# The Mott cross section in first Born approximation

The differential cross section $d\sigma/d\Omega$ is the number of electrons that one target scatters per unit time into a unit solid angle, divided by the incident number of electrons per unit time and area. We derive it for a relativistic electron deflected by a fixed point charge. We then give the target a finite mass to find what its recoil changes, and evaluate both results for 15 MeV electrons on hydrogen.

## 1. Premises and conventions

We set $\hbar=c=1$. Mass, momentum and energy then share one unit, and a length is an inverse energy. A cross section obtained as an inverse energy squared becomes an area on multiplication by $(\hbar c)^2$. Charges are in Heaviside–Lorentz units, so the elementary charge $e$ and the fine-structure constant $\alpha$ are related by $e^2=4\pi\alpha$.

The electron has charge $-e$, mass $m$ and momentum $\mathbf p$ of magnitude $p$. Its total energy is $E=\sqrt{p^2+m^2}$, its kinetic energy is $T=E-m$, and its speed is $\beta=p/E$. A prime marks a quantity after the collision.

The derivation rests on four premises.

1. The electron obeys the Dirac equation, and no photon is emitted in the collision.
2. The target is a bare point charge $+Ze$ without magnetic moment, fixed at the origin. The potential energy of the electron is $V(r)=-Z\alpha/r$.
3. The scattering amplitude is kept to first order in $V$. This is the first Born approximation.
4. The beam is unpolarised, and the detector counts both final spin states.

The beam runs along $z$. The electron leaves in the $xz$ plane at an angle $\theta$ to the beam, with $0<\theta\le\pi$. We abbreviate

$$s=\sin(\theta/2).$$

A static potential conserves the electron's energy, so $E'=E$ and $p'=p$. The momentum transfer $\mathbf q=\mathbf p'-\mathbf p$ then has the squared length

$$q^2=2p^2(1-\cos\theta)=4p^2s^2. \tag{1}$$

## 2. The free electron

First-order perturbation theory needs the unperturbed states. A free Dirac electron is a plane wave multiplied by a column $u$ of four numbers, called a spinor. The spinor satisfies $H_0u=Eu$, where

$$H_0=\begin{pmatrix} m & \boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p & -m\end{pmatrix}.$$

Each entry is a $2\times2$ block, and $\boldsymbol\sigma$ stands for the three Pauli matrices. Splitting $u$ into an upper pair $a$ and a lower pair $b$ gives

$$(E-m)\,a=\boldsymbol\sigma\cdot\mathbf p\;b,\qquad (E+m)\,b=\boldsymbol\sigma\cdot\mathbf p\;a.$$

We label the two spin states by their **helicity** $\lambda$. It is $+1$ when the spin points along the momentum and $-1$ when it points against it. The corresponding two-component unit vectors $\chi_\lambda$ are defined by

$$\boldsymbol\sigma\cdot\mathbf p\;\chi_\lambda=\lambda p\,\chi_\lambda .$$

Choose $a=\sqrt{E+m}\,\chi_\lambda$. Since $p=\sqrt{(E+m)(E-m)}$, the equation for $b$ gives $b=\lambda\sqrt{E-m}\,\chi_\lambda$, and the equation for $a$ is then satisfied too. Thus

$$u_\lambda=\begin{pmatrix}\sqrt{E+m}\;\chi_\lambda\\ \lambda\sqrt{E-m}\;\chi_\lambda\end{pmatrix},\qquad u_\lambda^\dagger u_\lambda=2E. \tag{2}$$

The dagger denotes the complex-conjugate transpose. One electron in a periodic box of volume $L^3$ has the wave function

$$\psi=\frac{u_\lambda\,e^{i\mathbf p\cdot\mathbf r}}{\sqrt{2EL^3}}. \tag{3}$$

The incident flux is the $z$ component of the Dirac probability current. For motion along $z$ we have $\sigma_z\chi_\lambda=\lambda\chi_\lambda$, so

$$j=\psi^\dagger\begin{pmatrix}0&\sigma_z\\ \sigma_z&0\end{pmatrix}\psi=\frac{2\sqrt{E^2-m^2}}{2EL^3}=\frac{\beta}{L^3}. \tag{4}$$

The flux is the density $1/L^3$ times the speed, for either helicity.

## 3. The matrix element of the potential

The potential multiplies all four components of $\psi$ by the same number. Its matrix element between two states of the form (3) therefore splits into a spatial integral and a spinor overlap:

$$V_{fi}=\frac{\tilde V(q)\,A_{\lambda'\lambda}}{2EL^3},\qquad A_{\lambda'\lambda}=u_{\lambda'}'^{\,\dagger}u_\lambda, \tag{5}$$

where

$$\tilde V(q)=\int d^3r\;V(r)\,e^{-i\mathbf q\cdot\mathbf r}.$$

To define this integral for the long-ranged Coulomb potential, we multiply $V$ by $e^{-\mu r}$, take the box much larger than $1/\mu$, and let $\mu\to0$ at the end. With the polar axis along $\mathbf q$, the integral of $e^{-i\mathbf q\cdot\mathbf r}$ over directions is $4\pi\sin(qr)/(qr)$. The radial integral that remains is

$$\tilde V(q)=-\frac{4\pi Z\alpha}{q}\int_0^\infty e^{-\mu r}\sin(qr)\,dr=-\frac{4\pi Z\alpha}{q^2+\mu^2}.$$

Because $\theta>0$, equation (1) gives $q>0$, and the limit exists:

$$\tilde V(q)=-\frac{4\pi Z\alpha}{q^2}. \tag{6}$$

## 4. From the transition rate to the cross section

To first order in the perturbation, Fermi's golden rule gives the rate of transitions into a continuum as

$$d\Gamma=2\pi\,|V_{fi}|^2\,d\rho ,$$

where $d\rho$ is the number of final states per unit energy within the solid angle $d\Omega$.

For one final helicity, the box holds $L^3p^2\,dp\,d\Omega/(2\pi)^3$ states in the momentum interval $dp$. Differentiating $E^2=p^2+m^2$ gives $dp/dE=E/p$, so

$$d\rho=\frac{L^3\,pE}{(2\pi)^3}\,d\Omega .$$

Dividing the rate by the flux (4) and inserting (5), we obtain

$$\frac{d\sigma_{\lambda'\lambda}}{d\Omega}=2\pi\,\frac{|\tilde V|^2\,|A_{\lambda'\lambda}|^2}{4E^2L^6}\cdot\frac{L^3pE}{(2\pi)^3}\cdot\frac{L^3E}{p}=\frac{|\tilde V|^2\,|A_{\lambda'\lambda}|^2}{16\pi^2}.$$

The box volume has cancelled. With (6) this becomes

$$\frac{d\sigma_{\lambda'\lambda}}{d\Omega}=\frac{Z^2\alpha^2}{q^4}\,|A_{\lambda'\lambda}|^2. \tag{7}$$

All dependence on spin is now contained in the overlap $A_{\lambda'\lambda}$.

## 5. The spinor overlap

Insert (2) for both spinors. The upper pairs contribute a factor $E+m$ and the lower pairs a factor $\lambda\lambda'(E-m)$:

$$A_{\lambda'\lambda}=\big[(E+m)+\lambda\lambda'(E-m)\big]\;\chi_{\lambda'}'^{\,\dagger}\chi_\lambda . \tag{8}$$

If the helicity is kept, the two contributions add and the bracket equals $2E$. If the helicity flips, they subtract and the bracket equals $2m$.

For the incident direction the helicity states are the eigenvectors of $\sigma_z$:

$$\chi_+=\begin{pmatrix}1\\0\end{pmatrix},\qquad \chi_-=\begin{pmatrix}0\\1\end{pmatrix}.$$

For the outgoing direction they are the eigenvectors of $\sigma_x\sin\theta+\sigma_z\cos\theta$:

$$\chi'_+=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad \chi'_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

Taking the four scalar products in (8) gives

$$A_{++}=A_{--}=2E\cos(\theta/2),\qquad A_{+-}=-A_{-+}=2m\sin(\theta/2). \tag{9}$$

By premise 4 each initial helicity has probability $1/2$, and the rates into the two final helicities add. We therefore average over $\lambda$ and sum over $\lambda'$, and mark this operation by a bar:

$$\overline{|A|^2}=\frac12\sum_{\lambda,\lambda'}|A_{\lambda'\lambda}|^2=4E^2\cos^2(\theta/2)+4m^2s^2 .$$

With $\cos^2(\theta/2)=1-s^2$ and $m^2=E^2(1-\beta^2)$, this is

$$\overline{|A|^2}=4E^2\,(1-\beta^2s^2). \tag{10}$$

## 6. The Mott cross section

Put (10) into (7) and use $q^4=16p^4s^4$ from (1). The prefactor becomes $4E^2/(16p^4s^4)=1/(4p^2\beta^2s^4)$, and the result is

$$\boxed{\;\left(\frac{d\sigma}{d\Omega}\right)_{\rm Mott}=\frac{Z^2\alpha^2}{4p^2\beta^2\sin^4(\theta/2)}\,\Big[1-\beta^2\sin^2(\theta/2)\Big]\;} \tag{11}$$

It holds under premises 1 to 4, for $0<\beta<1$ and $0<\theta\le\pi$. The charge enters as $Z^2$, so at this order attraction and repulsion give the same cross section.

We call the fraction in front the Rutherford factor. It is what (7) gives when the squared overlap is replaced by its forward value $4E^2$. The bracket is the **spin factor**

$$S=1-\beta^2s^2=\cos^2(\theta/2)+\frac{m^2}{E^2}\,\sin^2(\theta/2). \tag{12}$$

In the last form, the first term comes from collisions that keep the helicity and the second from collisions that flip it. Three consequences follow.

**Slow electrons.** As $\beta\to0$, the spin factor tends to 1 and $p\beta=p^2/E$ approaches $2T$. Equation (11) then reduces to Rutherford's formula, $Z^2\alpha^2/(16T^2s^4)$.

**Helicity conservation at high energy.** By (12), the fraction of the scattered electrons whose helicity has flipped is

$$f=\frac{m^2s^2}{E^2S}=\frac{m^2s^2}{E^2\cos^2(\theta/2)+m^2s^2}. \tag{13}$$

At any fixed angle $\theta<\pi$, this fraction tends to zero as $m/E\to0$. Helicity is conserved in that limit, and $S$ tends to $\cos^2(\theta/2)$. This is the squared overlap of a spin along the old direction of motion with a spin along the new one.

**Suppressed backscattering.** At $\theta=\pi$, the amplitudes in (9) that keep the helicity vanish. The reason is visible in the spin states: $\chi'_-$ is then $-\chi_+$, so the spin keeps its direction in space while the momentum reverses. A backscattered electron must flip its helicity, and the flip amplitude is proportional to $m$. Hence

$$S(\pi)=1-\beta^2=\frac{m^2}{E^2},\qquad \left(\frac{d\sigma}{d\Omega}\right)_{\rm Mott}\bigg|_{\theta=\pi}=\frac{Z^2\alpha^2m^2}{4p^4}. \tag{14}$$

Relative to the Rutherford factor, backscattering vanishes as $\beta\to1$.

## 7. The recoil that the fixed charge leaves out

To find the size of the recoil effect, we replace premise 2 by a model target that can move. It is a spinless point particle of charge $Ze$ and mass $M>m$, initially at rest. Premise 3 becomes the exchange of one photon. Premises 1 and 4 stay, and $\theta$ is measured in the frame where the target starts at rest.

We use four-vectors with the product $a\cdot b=a^0b^0-\mathbf a\cdot\mathbf b$. The electron has $k=(E,\mathbf p)$ before the collision and $k'=(E',\mathbf p')$ after it. The target has $P=(M,\mathbf 0)$ before and $P'=(E_R,\mathbf P')$ after.

### Kinematics

The role of $q^2$ passes to the invariant

$$Q^2=-(k-k')^2=2\,(EE'-pp'\cos\theta-m^2). \tag{15}$$

Conservation of energy and momentum reads $P'=P+k-k'$. Squaring it gives $M^2=M^2+2M(E-E')-Q^2$. The kinetic energy handed to the target is therefore

$$T_R=E-E'=\frac{Q^2}{2M}. \tag{16}$$

Write $W=E+M$ for the total energy. Eliminating $Q^2$ between (15) and (16) gives

$$WE'=ME+m^2+pp'\cos\theta .$$

Squaring, with $E'^2=p'^2+m^2$, yields a quadratic equation for $p'$:

$$(W^2-p^2\cos^2\theta)\,p'^2-2p\,(ME+m^2)\cos\theta\;p'-p^2(M^2-m^2)=0 .$$

The leading coefficient is positive and the constant term is negative, so there is one positive root:

$$p'=p\;\frac{(ME+m^2)\cos\theta+W\sqrt{M^2-m^2\sin^2\theta}}{W^2-p^2\cos^2\theta}. \tag{17}$$

### Amplitude

Define the Dirac matrices and the adjoint spinor by

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix},\qquad \bar u=u^\dagger\gamma^0 .$$

The free equation $H_0u=Eu$ then reads $(\gamma\cdot k)\,u=mu$, and its adjoint for the final state reads $\bar u'\,(\gamma\cdot k')=m\bar u'$.

Apart from phases, the Feynman rules supply $e\gamma^\nu$ for the electron vertex, $Ze\,(P+P')_\nu$ for the vertex of a spinless charge, and $1/Q^2$ for the photon. Their product between the electron spinors is the invariant amplitude

$$\mathcal M=\frac{4\pi Z\alpha}{Q^2}\;\bar u'\,\gamma\cdot(P+P')\,u .$$

Now write $P+P'=2P+(k-k')$. The second part contributes $(m-m)\,\bar u'u=0$ by the free equations. In the first part $\gamma\cdot P=M\gamma^0$, and $(\gamma^0)^2=1$. The amplitude thus contains the same kind of overlap as before:

$$\mathcal M=\frac{8\pi Z\alpha M}{Q^2}\;u'^{\,\dagger}u . \tag{18}$$

The two spinors now have different energies. The bracket in (8) becomes

$$\sqrt{(E+m)(E'+m)}+\lambda\lambda'\sqrt{(E-m)(E'-m)},$$

whose square is $2(EE'+m^2+\lambda\lambda'pp')$. We weight the case $\lambda'=\lambda$ by $\cos^2(\theta/2)$ and the case $\lambda'=-\lambda$ by $\sin^2(\theta/2)$, as in section 5, and use (15):

$$\overline{|u'^{\,\dagger}u|^2}=2\,(EE'+m^2+pp'\cos\theta)=4EE'-Q^2. \tag{19}$$

### Cross section

For states normalised as in (2) and a target at rest, the relativistic golden rule for two final particles is

$$d\sigma=\frac{\overline{|\mathcal M|^2}}{4Mp}\;(2\pi)^4\,\delta^4(k+P-k'-P')\;\frac{d^3p'}{(2\pi)^3\,2E'}\;\frac{d^3P'}{(2\pi)^3\,2E_R}.$$

The integral over $\mathbf P'$ sets $E_R^2=M^2+p^2+p'^2-2pp'\cos\theta$. In the remaining element $d^3p'=p'^2\,dp'\,d\Omega$, the integral over $p'$ removes the energy delta function and divides by

$$\frac{d(E'+E_R)}{dp'}=\frac{p'}{E'}+\frac{p'-p\cos\theta}{E_R}=\frac{p'W-pE'\cos\theta}{E'E_R}.$$

With (18) and (19), the cross section including recoil is

$$\left(\frac{d\sigma}{d\Omega}\right)_{\rm rec}=\frac{Z^2\alpha^2}{Q^4}\;(4EE'-Q^2)\;\frac{Mp'^2}{p\,(p'W-pE'\cos\theta)}. \tag{20}$$

As $M\to\infty$, equation (17) gives $p'\to p$. The last factor then tends to 1, $Q^2$ tends to $q^2$, and $4EE'-Q^2$ tends to $4E^2S$. Equation (20) thus returns the Mott cross section (11).

### First order in the inverse target mass

Expand at fixed $E$ and $\theta$, and let $\simeq$ denote equality up to terms of order $1/M^2$. Define

$$\varepsilon=\frac{2Es^2}{M}.$$

In (16) we may insert the leading value $Q^2=4p^2s^2$, which gives $T_R\simeq\beta^2E\varepsilon$. Since $p\,dp=E\,dE$, it follows that

$$E'\simeq E\,(1-\beta^2\varepsilon),\qquad p'\simeq p\,(1-\varepsilon).$$

Equation (15) can be rearranged as $Q^2=4pp's^2+(p-p')^2-(E-E')^2$. The last two terms are of second order, so $Q^2\simeq q^2(1-\varepsilon)$. The three factors in (20) become

$$\frac{1}{Q^4}\simeq\frac{1+2\varepsilon}{q^4},$$

$$4EE'-Q^2\simeq4E^2\big[S-\varepsilon\beta^2\cos^2(\theta/2)\big],$$

$$\frac{Mp'^2}{p\,(p'W-pE'\cos\theta)}\simeq\frac{1-\varepsilon}{1+(E/M)(1-\cos\theta)}\simeq1-2\varepsilon .$$

The corrections in the first and third factors cancel. The relative change of the cross section caused by recoil is therefore

$$\Delta=\frac{(d\sigma/d\Omega)_{\rm rec}}{(d\sigma/d\Omega)_{\rm Mott}}-1\simeq\Delta_1,\qquad \Delta_1=-\frac{2E}{M}\,\frac{\beta^2\sin^2(\theta/2)\cos^2(\theta/2)}{1-\beta^2\sin^2(\theta/2)}. \tag{21}$$

Because $S-\beta^2\cos^2(\theta/2)=1-\beta^2$ is positive, $|\Delta_1|$ is smaller than $\varepsilon$, and $\varepsilon$ is at most $2E/M$. The first-order recoil correction is thus bounded by twice the ratio of the electron's total energy to the target's rest energy.

## 8. Numerical illustration: electrons on hydrogen

Electrons of kinetic energy 15 MeV strike a bare hydrogen nucleus, such as an H⁺ ion of a hydrogen process plasma. We assume the model target of section 7: a spinless point charge at rest, with $Z=1$ and with $M$ equal to the proton mass. The numbers below belong to this model.

The constants are $m$ = 0.5110 MeV, $M$ = 938.3 MeV, $\alpha$ = 0.007297 and $\hbar c$ = 1.973 × 10⁻¹¹ MeV cm. They give

- total energy $E$ = 15.511 MeV and momentum $p$ = 15.503 MeV,
- speed $\beta$ = 0.999457,
- backward spin factor $m^2/E^2$ = 0.00109,
- recoil parameter $2E/M$ = 3.31 %.

At a right angle, $s^2=1/2$. The Rutherford factor, converted to an area, is then $\alpha^2(\hbar c)^2/(p^2\beta^2)$ = 8.64 × 10⁻²⁹ cm² per steradian. Multiplication by $S=1-\beta^2/2$ = 0.5005 gives a Mott cross section of 4.32 × 10⁻²⁹ cm² per steradian. Equations (11) to (13) give the following values for the fixed charge.

| $\theta$ (degrees) | Spin factor $S$ | Mott cross section (cm²/sr) | Flipped fraction $f$ |
|---|---|---|---|
| 30 | 0.933 | 4.49 × 10⁻²⁷ | 7.79 × 10⁻⁵ |
| 60 | 0.750 | 2.59 × 10⁻²⁸ | 3.62 × 10⁻⁴ |
| 90 | 0.501 | 4.32 × 10⁻²⁹ | 0.00108 |
| 120 | 0.251 | 9.63 × 10⁻³⁰ | 0.00325 |
| 150 | 0.0680 | 1.69 × 10⁻³⁰ | 0.0149 |
| 180 | 0.00109 | 2.34 × 10⁻³² | 1 |

In the first five rows, at most 1.49 % of the scattered electrons flip their helicity. In the last row all of them do, and the cross section is smaller than the Rutherford factor by a factor of 921.

For the moving target we take $p'$ from (17), the recoil energy from (16) and the cross section from (20). The last column is the first-order estimate (21).

| $\theta$ (degrees) | Recoil energy $T_R$ (keV) | $\Delta$ from (20) (%) | $\Delta_1$ (%) |
|---|---|---|---|
| 30 | 34.2 | -0.221 | -0.221 |
| 60 | 127 | -0.819 | -0.825 |
| 90 | 252 | -1.623 | -1.650 |
| 120 | 375 | -2.409 | -2.469 |
| 150 | 464 | -2.944 | -3.036 |
| 180 | 496 | 0.026 | 0 |

In every row, $\Delta$ differs from $\Delta_1$ by less than $(2E/M)^2$, which is 0.109 percentage points. The last row has the largest recoil energy but the smallest change in the cross section, because the factor $\cos^2(\theta/2)$ removes the first-order term there.

The relative change $\Delta$ of the cross section is plotted against $\theta$ together with its first-order estimate $\Delta_1$, for 15 MeV electrons and $M$ equal to the proton mass. Both curves fall to a minimum near 160 degrees, between the last two rows of the table, and stay above $-2E/M$. They then rise steeply to almost zero at 180 degrees, over the narrow range of angles in which collisions that flip the helicity take over.

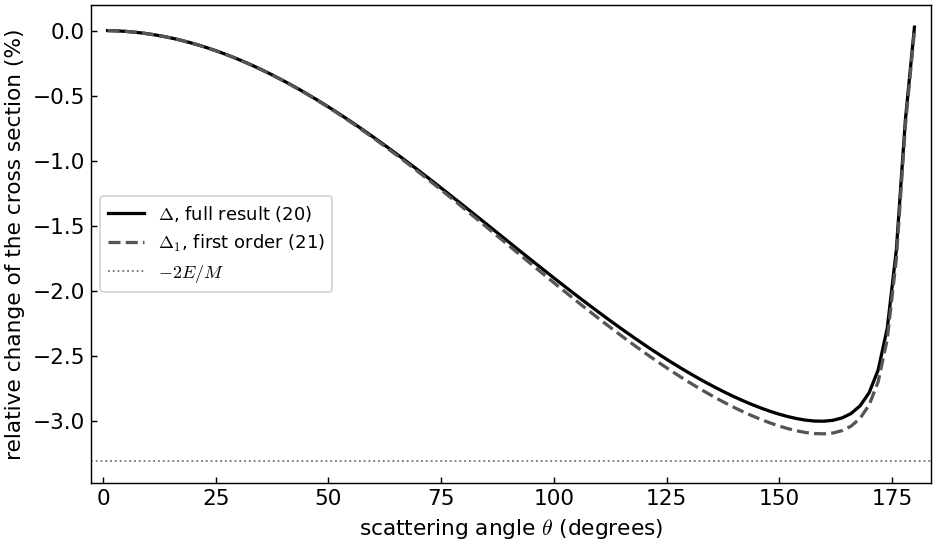

For this model of hydrogen at 15 MeV, recoil lowers the cross section by 1.6 % at a right angle and by 2.9 % at 150 degrees. At all six angles, the change from the Mott value is smaller in magnitude than $2E/M$ = 3.3 %.